\section*{Minimum pressure of a hollow cathode: a one-level model}

A hollow-cathode discharge sustains itself when each electron emitted by the cathode makes enough ions to release one successor. An electron that leaves through the opening takes its remaining energy with it. The competition between energy loss in the gas and escape sets a pressure below which no voltage sustains the discharge. On this page we obtain that pressure from a model with one spatial cell and one energy level. We then extend the model to $n$ levels, compare it with continuous slowing down, and put in numbers for a slot cathode.

\subsection*{Conventions and premises}

Energies are divided by the elementary charge and quoted in volts. The cavity has volume $\Omega$ and an opening of area $A_o$, and the gas pressure is $p$. The cathode fall $V>0$ is the potential of the plasma relative to the cathode. An emitted electron is called \emph{fast} until it has either escaped or lost the whole energy $V$.

\begin{enumerate}
\item The cavity holds a field-free plasma, bounded at the cathode by a collisionless sheath of zero thickness. An emitted electron enters the plasma with energy $V$. The sheath reflects each fast electron that comes back to the wall, and a fast electron that reaches the opening is lost.
\item The fast electrons are well mixed: at each stage of their slowing down they are uniform in the cavity and isotropic in direction.
\item A fast electron loses a mean energy $S$ per unit path, independent of its energy. The gas temperature is fixed and $S=\kappa p$.
\item The energy left in the gas makes electron--ion pairs at a mean cost $W$ each. This cost includes excitation and counts the ionisation by secondary electrons.
\item A fraction $b$ of the ions returns to the cathode, where each releases $\gamma$ electrons on average. No other process releases electrons from the wall.
\item The parameters $\kappa$, $W$, $b$ and $\gamma$ are independent of $V$ and $p$.
\end{enumerate}

Let $\Lambda$ be the mean path that an emitted electron covers while it is fast. It leaves the mean energy $S\Lambda$ in the gas and makes $S\Lambda/W$ ions, so its mean number of successors is
\begin{equation}\label{eq:M}
M=\frac{b\gamma S\Lambda}{W}=\frac{S\Lambda}{V_0},\qquad V_0\equiv\frac{W}{b\gamma}.
\end{equation}
Each generation is $M$ times the previous one, and sustainment means $M=1$. Thus $V_0$ is the energy that an emitted electron has to leave in the gas. Without escape, $S\Lambda=V$ and the discharge runs at $V=V_0$.

\subsection*{The escape length}

Take fast electrons of density $n_{\mathrm f}$ and speed $v$, and measure the polar angle $\theta$ from the outward normal of the opening. By premise 2 the outward flux is
\begin{equation}
\Gamma=\frac{n_{\mathrm f}v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac{n_{\mathrm f}v}{4}.
\end{equation}
The cavity contains $n_{\mathrm f}\Omega$ of these electrons and loses $\Gamma A_o$ per unit time. Each one therefore escapes at the rate $vA_o/(4\Omega)$. In a time $dt$ it covers the path $ds=v\,dt$, so the speed cancels and the probability of escape along $ds$ is $ds/\ell$, with
\begin{equation}\label{eq:ell}
\ell=\frac{4\Omega}{A_o}.
\end{equation}
If nothing stopped it, an electron would still be inside after a path $s$ with probability $e^{-s/\ell}$, and its mean escape path would be $\ell$. We use two dimensionless variables,
\begin{equation}\label{eq:xu}
x=\frac{V}{\ell S},\qquad u=\frac{V_0}{\ell S}=\frac{W}{b\gamma\ell S}.
\end{equation}
The first is the stopping range $V/S$ in units of $\ell$. The second is proportional to $1/p$.

\subsection*{The smallest model: one level}

Give the fast electron a single state, of energy $V$, with two exits. It can escape, with probability $1/\ell$ per unit path. Or it can hand its whole energy to the gas in one step, with probability $k$ per unit path. Premise 3 requires $kV=S$, which fixes $k=S/V$.

The state is still occupied after a path $s$ with probability $e^{-(k+1/\ell)s}$. Integration over $s$ gives the mean path, and \eqref{eq:M} gives the multiplication:
\begin{equation}\label{eq:M1}
\Lambda_1=\frac{1}{k+1/\ell}=\frac{\ell V}{V+\ell S},\qquad
M_1=\frac{1}{V_0}\,\frac{V\,\ell S}{V+\ell S}.
\end{equation}
The condition $M_1=1$ becomes a sum of reciprocals,
\begin{equation}\label{eq:recip}
\frac{1}{V}+\frac{1}{\ell S}=\frac{1}{V_0}.
\end{equation}
It has a finite positive solution if and only if $\ell S>V_0$. With $S=\kappa p$ this means $p>p_{\min}$, where
\begin{equation}\label{eq:pmin}
p_{\min}=\frac{V_0}{\kappa\ell}=\frac{W A_o}{4\,b\gamma\kappa\,\Omega}.
\end{equation}
Hence $u=p_{\min}/p$, and the sustaining voltage of the one-level model is
\begin{equation}\label{eq:V1}
V_1=\frac{V_0}{1-u}=V_0\,\frac{p}{p-p_{\min}}.
\end{equation}

Equation \eqref{eq:M1} shows why a higher voltage cannot make up for a pressure below $p_{\min}$. Raising $V$ increases the energy released in a step, but lowers the probability $k\Lambda_1=\ell S/(V+\ell S)$ that the step occurs before escape. The product of the two rises towards $\ell S$ and stays below it. If $\ell S\le V_0$, it cannot reach the energy needed for one successor.

\subsection*{A ladder of $n$ levels}

Now divide the energy into $n$ equal steps $V/n$. Level $j=1$ has energy $V$, each step takes the electron from level $j$ to level $j+1$, and the step out of level $n$ ends its life as a fast electron. Premise 3 now requires $k=nS/V$. The occupation probabilities obey
\begin{equation}\label{eq:ladder}
\frac{dP_1}{ds}=-\Bigl(k+\frac1\ell\Bigr)P_1,\qquad
\frac{dP_j}{ds}=kP_{j-1}-\Bigl(k+\frac1\ell\Bigr)P_j\quad(2\le j\le n),
\end{equation}
with $P_1(0)=1$ and the other levels empty at $s=0$.

The mean path spent in level $j$ is $T_j=\int_0^\infty P_j\,ds$. All $P_j$ vanish as $s\to\infty$, so integrating \eqref{eq:ladder} gives $(k+1/\ell)T_1=1$ and $(k+1/\ell)T_j=kT_{j-1}$. The solution is
\begin{equation}
T_j=\frac{q^j}{k},\qquad q=\frac{k}{k+1/\ell}=\frac{1}{1+x/n},
\end{equation}
where $q$ is the probability of taking the next step before escaping. We sum the geometric series and use $q/(1-q)=k\ell$:
\begin{equation}\label{eq:Ln}
\Lambda_n=\sum_{j=1}^{n}T_j=\ell\,(1-q^n),\qquad
M_n=\frac{1}{u}\Bigl[1-\Bigl(1+\frac{x}{n}\Bigr)^{-n}\Bigr].
\end{equation}
The bracket rises monotonically from $0$ towards $1$ as $V$ grows. Therefore $M_n=1$ has one solution for $u<1$ and none for $u\ge1$. The solution is
\begin{equation}\label{eq:Vn}
V_n=n\,\ell S\,\bigl[(1-u)^{-1/n}-1\bigr],
\end{equation}
which reduces to \eqref{eq:V1} for $n=1$. The number of levels changes the voltage, but the minimum pressure is \eqref{eq:pmin} for every $n$.

\subsection*{Comparison with the general statement}

In continuous slowing down, the electron loses $S\,ds$ along each element of path and stops at $s=V/S$ unless it has escaped. Its mean path is
\begin{equation}\label{eq:Linf}
\Lambda_\infty=\int_0^{V/S}e^{-s/\ell}\,ds=\ell\,(1-e^{-x}).
\end{equation}
This is the limit of \eqref{eq:Ln}, because $(1+x/n)^{-n}\to e^{-x}$. Setting $M=1$ gives $1-e^{-x}=u$, or
\begin{equation}\label{eq:Vinf}
V_\infty=-\ell S\,\ln\Bigl[1-\frac{W}{b\gamma\,\ell S}\Bigr].
\end{equation}
The argument of the logarithm is positive for $\ell S>W/(b\gamma)$. No solution exists at or below the pressure where $\ell S=W/(b\gamma)$, and that pressure is the $p_{\min}$ of the one-level model.

\paragraph{Why the threshold is shared.}
Each element of path carries the escape probability $ds/\ell$ and the mean energy loss $S\,ds$, whatever the size of the steps. The total probability of escape is therefore $P_{\mathrm{esc}}=\Lambda/\ell$, and \eqref{eq:M} becomes
\begin{equation}\label{eq:Pesc}
M=\frac{p}{p_{\min}}\,P_{\mathrm{esc}}.
\end{equation}
A sustained discharge adjusts its voltage until $P_{\mathrm{esc}}=p_{\min}/p$. Below $p_{\min}$ this would require a probability greater than one. The argument uses the two constant rates and makes no reference to the levels, so one level is enough to locate the threshold.

\paragraph{How the voltages differ.}
Put $y=-\ln(1-u)>0$, so that $V_\infty=\ell S y$. Expanding the exponential in $V_n=n\ell S\,(e^{y/n}-1)$ gives
\begin{equation}\label{eq:series}
V_n=V_\infty\Bigl[1+\frac{y}{2n}+\frac{y^2}{6n^2}+\dots\Bigr].
\end{equation}
Every term after the first is positive and decreases with $n$. Together with $y>u$ this gives the ordering $V_1>V_2>\dots>V_\infty>V_0$.

At high pressure, an expansion in $u$ gives
\begin{equation}
\frac{V_n}{V_0}=1+\frac{n+1}{2n}\,u+O(u^2).
\end{equation}
All the models tend to $V_0$, and to first order in $u$ the excess voltage of the one-level model is twice that of continuous slowing down. The higher coefficients of this series are positive too, so each voltage rises monotonically as the pressure falls. As $p\to p_{\min}$ from above, $V_n$ diverges as $nV_0(1-u)^{-1/n}$, while $V_\infty$ diverges as $-V_0\ln(1-u)$.

\subsection*{Numbers for a slot cathode}

Consider a model of an aluminium slot cathode for large-area deposition, run in argon. The slot has width $d=1$~cm, depth $H=5$~cm and length $L=50$~cm. Its bottom and ends are closed by cathode walls, and one long face is open. Then $\Omega=dHL=250$~cm$^3$ and $A_o=dL=50$~cm$^2$, so that
\begin{equation}
\ell=4H=20\ \mathrm{cm}.
\end{equation}

The gas and the wall enter through four assumed parameters: $W=30$~V, $\kappa=1.5$~V/(cm\,Pa), $\gamma=0.1$ and $b=0.8$. The results below belong to this model and are not measured properties of argon or aluminium. Equations \eqref{eq:M} and \eqref{eq:pmin} give
\begin{equation}
V_0=375\ \mathrm{V},\qquad p_{\min}=12.5\ \mathrm{Pa}.
\end{equation}
Each emitted electron has to make $1/(b\gamma)=12.5$ ions on average. The table lists the sustaining voltages from \eqref{eq:Vn} and \eqref{eq:Vinf}.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$p$ (Pa) & $u=P_{\mathrm{esc}}$ & $V_1$ (V) & $V_2$ (V) & $V_{10}$ (V) & $V_\infty$ (V)\\
\hline
13 & 0.962 & 9750 & 3197 & 1502 & 1271\\
15 & 0.833 & 2250 & 1305 & 883 & 806\\
25 & 0.500 & 750 & 621 & 538 & 520\\
50 & 0.250 & 500 & 464 & 438 & 432\\
100 & 0.125 & 429 & 414 & 403 & 401\\
\hline
\end{tabular}
\end{center}

The ratio $V_1/V_\infty$ is 1.07 at 100~Pa and grows to 7.67 at 13~Pa. Since a sustaining electron leaves $V_0$ in the gas on average, the fraction $1-V_0/V$ of the injected energy goes out through the opening. At 25~Pa this fraction is 0.500 for one level and 0.279 for continuous slowing down. The escape probability is the same in both cases. The difference arises because an electron escaping from the single level still has its full energy, whereas a continuously slowed one has already spent part of it.

Compared with continuous slowing down, the models with one, two and ten levels need a higher voltage at every pressure, as the plot shows for the slot with $\ell=20$~cm, $\kappa=1.5$~V/(cm\,Pa) and $V_0=375$~V. At high pressure the four curves draw together and fall towards $V_0$. Towards the left edge they spread apart, with $V_1$ rising fastest and $V_\infty$ only logarithmically, yet all four diverge at the same pressure $p_{\min}=12.5$~Pa, just below the plotted range.

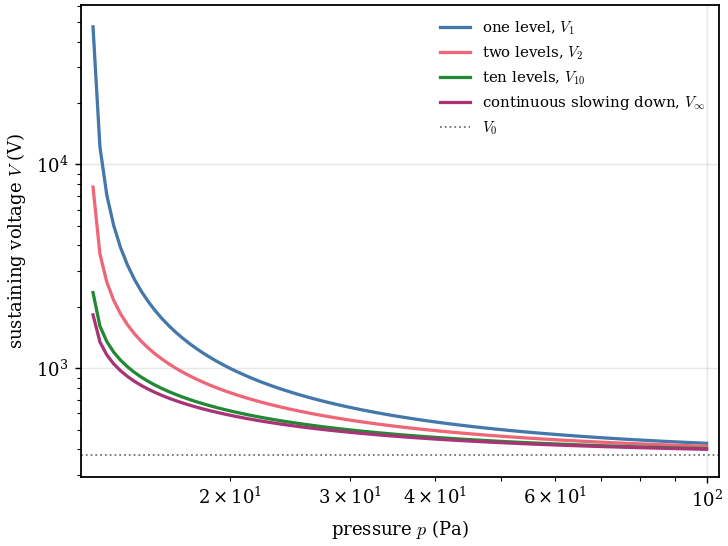

\paragraph{A limited supply voltage.}
Suppose the cathode fall cannot exceed $V_s=600$~V. By \eqref{eq:V1}, the one-level model then needs $p\ge p_{\min}/(1-V_0/V_s)=33.3$~Pa. For continuous slowing down we put $\ell S=V_s/x$ in the condition $1-e^{-x}=u$ and obtain
\begin{equation}
\frac{1-e^{-x}}{x}=\frac{V_0}{V_s}.
\end{equation}
The root is $x=1.03$, and the lowest pressure is $V_s/(x\kappa\ell)=19.5$~Pa. Both pressures lie above $p_{\min}$ and approach it as $V_s\to\infty$.

\paragraph{Changing the geometry.}
For the open slot, width and length cancel from \eqref{eq:pmin}, leaving $p_{\min}H=V_0/(4\kappa)=62.5$~Pa\,cm. At fixed $b$, doubling the depth halves the minimum pressure. Lips at cathode potential that narrow the opening to a width $a$ give $\ell=4Hd/a$. With $a=0.5$~cm and the same $b$, the minimum pressure falls to 6.25~Pa.

\subsection*{What the mixing premise decides}

To separate the threshold from the value of $\ell$, drop premise 2 and keep continuous slowing down. Let $G(s)$ be the probability that an electron which is not stopped remains inside after a path $s$. Take $G$ to be independent of $V$, with a finite mean escape path $\bar\ell=\int_0^\infty G\,ds$. Then
\begin{equation}\label{eq:bound}
M=\frac{S}{V_0}\int_0^{V/S}G(s)\,ds\le\frac{\bar\ell S}{V_0},
\end{equation}
and $M$ approaches the bound as $V\to\infty$. A solution exists for $\bar\ell S>V_0$, and none exists for $\bar\ell S<V_0$.

As an example, divide the open slot at half depth into a mouth cell and a bottom cell, each well mixed by itself. Each has volume $\Omega/2$, so by \eqref{eq:ell} an electron crosses a face of area $A_o$ with probability $2/\ell$ per unit path. The mouth cell has two such faces and the bottom cell has one. The mean escape paths $t_{\mathrm m}$ and $t_{\mathrm b}$ for electrons starting in these cells satisfy
\begin{equation}
t_{\mathrm m}=\frac{\ell}{4}+\frac{t_{\mathrm b}}{2},\qquad
t_{\mathrm b}=\frac{\ell}{2}+t_{\mathrm m},
\end{equation}
so $t_{\mathrm m}=\ell$ and $t_{\mathrm b}=3\ell/2$. If half of the electrons start in each cell, $\bar\ell=5\ell/4$, and the threshold moves to $4p_{\min}/5=10$~Pa.

The threshold condition $\bar\ell S=W/(b\gamma)$ thus follows from premises 1 and 3--6 for continuous slowing down, with a voltage-independent $G(s)$ of finite mean escape path. Adding premise 2 for the whole cavity gives $\bar\ell=4\Omega/A_o$ and the logarithmic voltage law \eqref{eq:Vinf}.